# One sign at zero field

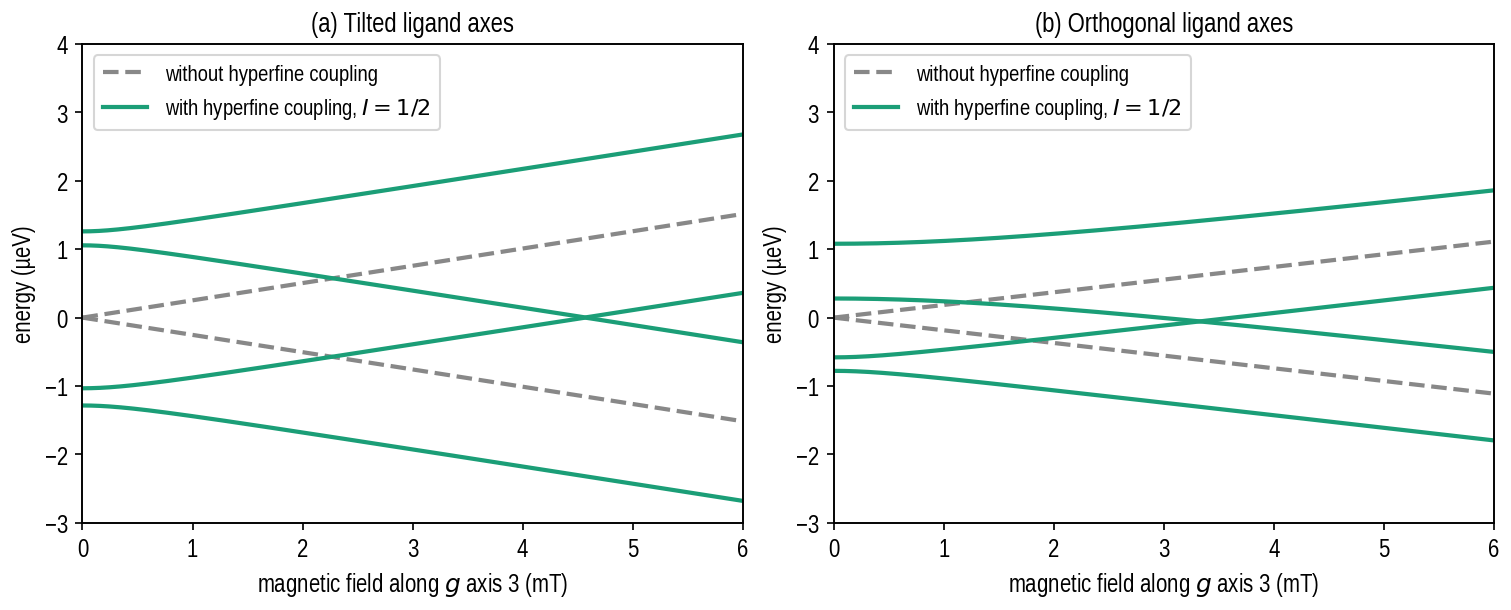

**Itziar:** These are levels of the lowest Kramers doublet in a model $d^7$ ion, from a ligand-field calculation with spin-orbit coupling. The nucleus has $I=1/2$ and no Zeeman term of its own. At zero field, I see three hyperfine magnitudes in panel (b) and no signs.

**Tevita:** I see a sign there too: that of $\det A$, with $A$ defined by the coupling $\mathbf I^T A\,\mathbf s$ to the pseudospin $\mathbf s$.

**Itziar:** But replacing $A$ by $-A$ only reverses every energy.

**Tevita:** Which would matter only if the pattern weren't its own mirror image. Look at the left edge of (b). The four teal levels form two pairs, and the upper pair is much wider than the lower. Turn the panel upside down and you have a different spectrum.

**Itziar:** Then the mirror argument works for you. How does the width become a sign?

## From gaps to a determinant

**Tevita:** Rotate both spins until $A$ is diagonal, with signed entries $a_1,a_2,a_3$ and $a_3$ the largest in magnitude. The three products of nuclear and electronic Pauli matrices, $\tau_i\sigma_i$, commute and multiply to $-1$. So the levels are

$$E=\tfrac14(e_1a_1+e_2a_2+e_3a_3),\qquad e_i=\pm1,\quad e_1e_2e_3=-1.$$

Take $a_3>0$. The upper gap is then $|a_1-a_2|/2$ and the lower one $|a_1+a_2|/2$.

**Itziar:** A wider upper pair means that $a_1$ and $a_2$ have opposite signs, so the determinant is negative. And if $a_3<0$?

**Tevita:** The two gap formulas trade places, $a_1$ and $a_2$ get equal signs, and the determinant is still negative. The individual signs stay open, because a $\pi$ rotation of the nuclear spin reverses two of them without moving a level.

**Itziar:** Now the size. I read gaps of about 0.8 and 0.2 µeV. Their sum and difference give the two smaller magnitudes, 1.0 and 0.6 µeV. For the third I need the distance between the centres of the pairs.

**Tevita:** That distance is $|a_3|/2$. Read it on the axis, double it, and multiply by the other two.

**Itziar:** I get $\det A\approx-1.6$ µeV³.

**Tevita:** Try the same on (a), where the ligand axes are tilted.

**Itziar:** The centres lie further apart, so $|a_3|$ is larger. But the two gaps differ by roughly the thickness of a line. Their difference is the smallest magnitude, so that one must be below about 0.1 µeV, and I wouldn't trust my eye for the sign of this determinant.

**Tevita:** Nor would I. The mirror asymmetry is set by the smallest component: as it goes to zero, the sign disappears from the zero-field levels, however large the other two are.